## Question

A nickel hard mask of thickness 100 nm protects SiC in a plasma etch, and I treat its loss as pure physical sputtering by a vertical ion beam of 10¹⁵ ions per cm² per second. The mask starts with a square corner: a flat top and a vertical wall. I was told that the flat top retreats sideways at

$$R=\frac{J}{n}\,\max_{0<\theta<\pi/2}\frac{Y(\theta)-Y(0)}{\tan\theta},$$

where $Y(\theta)$ is the number of mask atoms removed per ion and $n$ is the number of mask atoms per volume. I was also told that the facet angle follows from a tangent to the yield curve. How is this derived, and is the facet angle the angle of greatest yield?

## Answer

The formula holds under the premises below. The angle $\theta^*$ that attains the maximum is the tilt of the facet where it meets the flat top, and it is smaller than the angle of greatest yield.

### Equation of motion

Let $x$ point horizontally out of the mask, with the wall at $x=0$ and the mask at $x<0$. The surface is $z=h(x,t)$, with $z$ upward and the original top at $z=0$. The angle $\theta$ lies between the beam and the surface normal. For a surface that descends toward the wall, define

$$p=-\frac{\partial h}{\partial x}=\tan\theta,\qquad y(p)=Y(\arctan p),\qquad V=\frac{J}{n}.$$

$J$ is counted per area perpendicular to the beam. A strip of horizontal width $dx$ therefore receives $J\,dx$ ions per time and per length along the edge, whatever its tilt. These ions remove the volume $(J/n)\,Y\,dx$, so

$$\frac{\partial h}{\partial t}=-V\,y\!\left(-\frac{\partial h}{\partial x}\right).\tag{1}$$

The premises on the yield are:

- $y$ is bounded and continuously differentiable, and $y(-p)=y(p)$, so $y'(0)=0$;
- $y(p)>y(0)$ for some $p$.

Write $Q(p)=[y(p)-y(0)]/p$. It tends to $y'(0)=0$ as $p\to0$ and to 0 as $p\to\infty$, and it is positive somewhere. It therefore has a positive maximum at a finite $p$. I take this maximum to be at a single point $p^*=\tan\theta^*$.

A square corner has an infinite slope, so I start from a steep wall,

$$h(x,0)=\min(0,-Px),\qquad P>p^*,\tag{2}$$

and let $P\to\infty$ at the end.

Equation (1) needs a rule at an edge, where the slope is undefined. The rule is to add a smoothing term $\varepsilon\,\partial^2h/\partial x^2$ with $\varepsilon>0$ to the right side of (1) and let $\varepsilon\to0$. The limit is the viscosity solution of (1).

### Derivation 1: moving half-planes

**Upper bound.** For each $p$ in $[0,P]$ the straight line

$$L_p(x,t)=-px-V\,y(p)\,t$$

solves (1). At $t=0$ it passes through the corner and lies on or above the surface (2). The comparison theorem for viscosity solutions, with continuous $y$ and Lipschitz initial data, says that ordered initial surfaces stay ordered. Hence $h\le L_p$ for every $p$, and

$$h\le w,\qquad w(x,t)=\min_{0\le p\le P}\left[-px-V\,y(p)\,t\right].\tag{3}$$

**Lower bound.** At $t=0$ the bracket is linear in $p$, so its minimum is at $p=0$ or $p=P$, and $w(x,0)=h(x,0)$. The same theorem gives $w\le h$ if $w$ is a subsolution. This means that whenever a smooth function $\varphi$ touches $w$ from above at a point $(x_0,t_0)$ with $t_0>0$, it obeys there

$$\varphi_t+V\,y(-\varphi_x)\le0.\tag{4}$$

Let $A$ be the set of slopes that attain the minimum in (3) at this point. The derivative of $w$ in a direction $(a,c)$ of the $(x,t)$ plane is the smallest value of $-pa-V\,y(p)\,c$ over $p$ in $A$. Since $\varphi$ touches from above, its derivative in each direction is at least as large. If $(\varphi_x,\varphi_t)$ lay outside the convex hull of the vectors $(-p,-V\,y(p))$ with $p$ in $A$, a separating line would supply a direction that violates this. So there are weights $\lambda_i\ge0$ with sum 1 and slopes $p_i$ in $A$ such that

$$q\equiv-\varphi_x=\sum_i\lambda_ip_i,\qquad \varphi_t=-V\sum_i\lambda_i\,y(p_i).$$

Each $p_i$ attains the minimum in (3), and $q$ lies in $[0,P]$. Therefore

$$-qx_0-V\,y(q)\,t_0\;\ge\;\sum_i\lambda_i\left[-p_ix_0-V\,y(p_i)\,t_0\right]=-qx_0-Vt_0\sum_i\lambda_i\,y(p_i).$$

It follows that $y(q)\le\sum_i\lambda_i\,y(p_i)$, which is (4). Both bounds together give $h=w$.

**The edge of the flat top.** The surface is still the flat top where $p=0$ attains the minimum, that is, where for all $p$ in $(0,P]$

$$-V\,y(0)\,t\le-px-V\,y(p)\,t\quad\Longleftrightarrow\quad x\le-Vt\,Q(p).$$

The flat top thus ends at $x=-Rt$ with

$$R=V\max_{p>0}Q(p)=\frac{J}{n}\max_{\theta}\frac{Y(\theta)-Y(0)}{\tan\theta}.\tag{5}$$

The maximum over $(0,P]$ is already the maximum over all $p>0$, because $P>p^*$. The limit $P\to\infty$ leaves $R$ unchanged.

**The facet at this edge.** Go a small distance $\delta$ beyond the edge, to $x=-Rt+\delta$. A slope that attains the minimum there must satisfy $V\,Q(p)\ge R-\delta/t$. As $\delta\to0$, the single maximum of $Q$ forces $p\to p^*$. The surface therefore leaves the flat top at the angle $\theta^*$.

Since $p^*$ is an interior maximum of a differentiable function, $Q'(p^*)=0$, which reads

$$\left.\frac{dY}{d(\tan\theta)}\right|_{\theta^*}=\frac{Y(\theta^*)-Y(0)}{\tan\theta^*}.\tag{6}$$

This is the tangent construction. Plot $Y$ against $\tan\theta$ and take the steepest line from the point $(0,Y(0))$ that still meets the curve at some $\tan\theta>0$. It touches the curve at $\tan\theta^*$, and its slope is $R/V$.

### Derivation 2: the slope as a conserved quantity

This route follows the slope $p(x,t)$ and builds the profile from its parts. Differentiating (1) with respect to $x$ gives

$$\frac{\partial p}{\partial t}=V\,\frac{\partial}{\partial x}\,y(p),\qquad p(x,0)=\begin{cases}0,&x<0\\P,&x>0.\end{cases}\tag{7}$$

Neither the equation nor the initial state changes when $x$ and $t$ are stretched by the same factor. I look for a profile that depends on $\xi=-x/t$, the inward speed of a point of given slope. I take $p$ to rise from 0 to $P$ with increasing $x$, through smooth parts, constant parts and jumps.

**Smooth parts.** Inserting $p(\xi)$ into (7) gives $-\xi\,p'(\xi)=-V\,y'(p)\,p'(\xi)$. Where the slope varies,

$$V\,y'(p)=\xi.\tag{8}$$

**Jumps.** Let the slope jump from $p_a$ to a larger $p_b$ at an edge that moves inward at speed $S$. With smoothing, the edge is a steady profile $h=Ct+g(s)$ with $s=x+St$. Put $u=-g'(s)$. The smoothed form of (1) becomes

$$C-Su=-V\,y(u)-\varepsilon\,\frac{du}{ds}.$$

Far to the left $u\to p_a$ and $du/ds\to0$, which fixes $C=Sp_a-V\,y(p_a)$. Then

$$\varepsilon\,\frac{du}{ds}=S\,(u-p_a)-V\left[y(u)-y(p_a)\right].\tag{9}$$

The right side must vanish at $u=p_b$, which gives the speed

$$S=V\,\frac{y(p_b)-y(p_a)}{p_b-p_a}.\tag{10}$$

It must be positive in between, because $u$ rises from $p_a$ to $p_b$:

$$y(u)<y(p_a)+\frac{S}{V}(u-p_a),\qquad p_a<u<p_b.\tag{11}$$

**The first edge.** Let the flat top end in a jump from 0 to $p_1$, with inward speed $R$. From (10) and (11),

$$R=V\,Q(p_1),\qquad Q(u)<\frac{R}{V}\quad\text{for }0<u<p_1.\tag{12}$$

**Everything beyond it.** Points to the right of this edge have inward speeds of at most $R$. In the smooth parts (8) then gives $y'(p)\le R/V$. In a later jump (11) holds with $S\le R$. Adding up these increments from $p_1$ to any $p$ in $(p_1,P]$ gives

$$y(p)\le y(p_1)+\frac{R}{V}(p-p_1)=y(0)+\frac{R}{V}\,p,\tag{13}$$

so $Q(p)\le R/V$ there too. With (12), $R/V$ is the maximum of $Q$ and $p_1=p^*$. This is (5).

The flat top cannot instead pass smoothly into a slope. By (8) that transition would have $R=V\,y'(0)=0$, and the steps that led to (13) would give $y(p)\le y(0)$ for all $p$ up to $P$. This contradicts $Q(p^*)>0$.

**Tangency.** By (12), $y$ reaches the line $y(0)+(R/V)p$ from below at $p_1$, so $y'(p_1)\ge R/V$. By (13) it does not rise above the line afterwards, so $y'(p_1)\le R/V$. Hence $V\,y'(p^*)=R$, which is (6). By (8), the slope $p^*$ travels inward at the speed of the edge itself.

### Facet angle and greatest yield

Let $y$ have its greatest value $y_m$ at $p_m$. For $p>p_m$ the numerator of $Q$ is no larger than at $p_m$ and the denominator is larger, so $Q(p)<Q(p_m)$. The maximum of $Q$ therefore lies at $p^*\le p_m$. Equality is excluded, because $y'(p_m)=0$ while $y'(p^*)=R/V>0$. So $\theta^*<\theta_m$.

If $y''<0$ between $p^*$ and $p_m$, the surface between the edge and the wall is curved. Its slope obeys $y'(p)=-x/(Vt)$ and steepens from $p^*$ at the edge to $p_m$ at the wall. In the limit $P\to\infty$, (3) gives the depth at $x=0$:

$$-h(0,t)=V\,y_m\,t.\tag{14}$$

The wall itself stays at $x=0$, since (3) gives $h\le-Px$ for $x>0$.

### A worked model

The following parameters describe a model metal mask, so the results are the model's and not those of nickel. The assumed atomic density is 9 × 10²² cm⁻³, and the assumed yield curve is

$$Y(\theta)=\frac{Y_0}{\cos^2\theta}\exp\!\left[-b\left(\frac1{\cos\theta}-1\right)\right],$$

with assumed $Y_0=$ 0.5 and $b=$ 0.7.

With $u=1/\cos\theta=\sqrt{1+p^2}$, two derivatives with respect to $p$ give

$$y'=Y_0\,p\,(2-bu)\,e^{-b(u-1)},$$

$$y''=\frac{Y_0\,e^{-b(u-1)}}{u}\left[b^2u^3-4bu^2+(2-b^2)u+3b\right].$$

The yield peaks at $u=2/b$. The cubic equals $2-b>0$ at $u=1$ and $b-4/b<0$ at the peak, and it grows without bound for large $u$. Its third root is negative, because the cubic is positive at $u=0$ and negative for large negative $u$. So $y$ is convex, then concave through the peak, then convex again.

The sign of $Q'$ is that of $G=p\,y'-[y-y(0)]$, and $G'=p\,y''$. Starting from 0, $G$ rises, falls to a negative value at the peak, continues to fall, and finally rises toward $Y_0$. Equation (6) thus has two roots:

| Root of (6) | Angle | $Q$ |
|---|---|---|
| Maximum of $Q$ | 58.4° | 0.286 |
| Minimum of $Q$ | 84.4° | −0.0411 |

The facet angle is the first root. Tangency alone does not identify it; the maximum in (5) does. The greatest yield lies at 69.5°.

Where does the steepest line from $(0,Y_0)$ touch the yield curve, at its peak or before it? The plot shows the model's $Y$ against $\tan\theta$ for $Y_0=$ 0.5 and $b=$ 0.7, together with this line, whose slope is $R/V$. They touch at $\tan\theta^*=$ 1.63, where the yield is still rising toward its peak at $\tan\theta_m=$ 2.68.

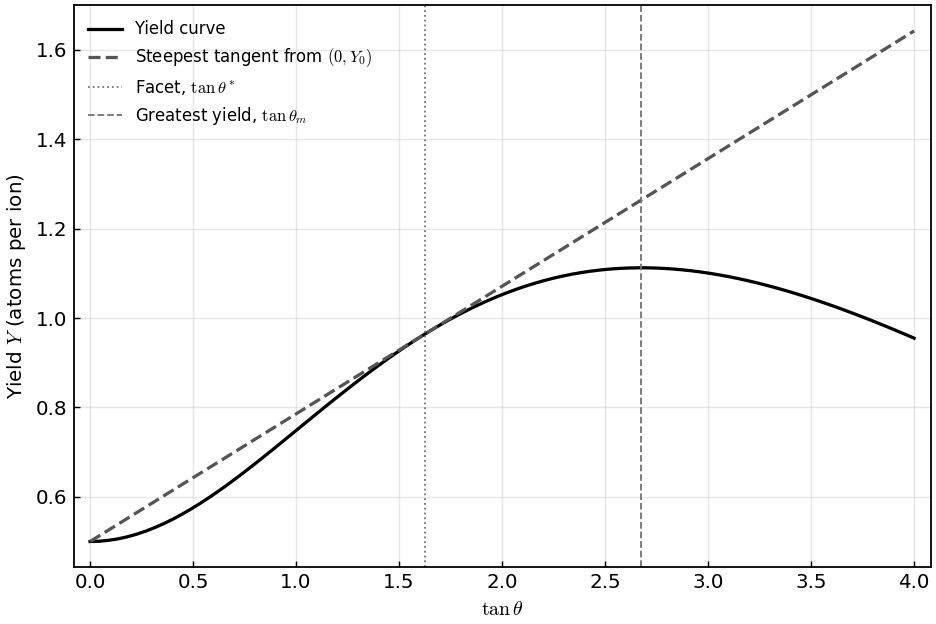

| Quantity | Model value |
|---|---|
| $V=J/n$ | 0.111 nm/s |
| Vertical loss of the flat top, $V\,Y_0$ | 0.0556 nm/s |
| Sideways retreat of the flat top, $R$ | 0.0317 nm/s |
| Deepening at the wall, $V\,y_m$ | 0.124 nm/s |

After 600 s the flat top has lost 33.3 nm in height, and its edge has moved inward by 19.0 nm. The facet meets the wall 74.2 nm below the original top, still within the mask thickness.

By (14) the facet reaches the base of the mask after $d/(V\,y_m)=$ 809 s. Up to then the outline of the mask at its base has not moved. A flat top far from any edge would last $d/(V\,Y_0)=$ 1800 s. In this model, the base therefore starts to narrow before the flat top is used up, at a time set by the peak yield.

### What each route assumes

Both routes assume:

- a uniform, vertical beam and a yield that depends on the local angle alone;
- a constant atomic density $n$;
- no redeposition, no reflected ions and no chemical removal;
- the smoothing rule at edges.

**Derivation 1** also assumes the comparison theorem for viscosity solutions. It does not presuppose the shape of the profile, and its proof of $h=w$ uses the continuity of $y$ but no derivative of it. Differentiability enters through $y'(0)=0$, which secures the maximum of $Q$ at a finite $p^*>0$, and at the tangent condition (6).

**Derivation 2** does not use the comparison theorem. It assumes instead a profile that depends on $x/t$, with a slope that rises toward the wall through smooth parts, constant parts and jumps. It also assumes that each jump is the limit of a steady smoothed edge.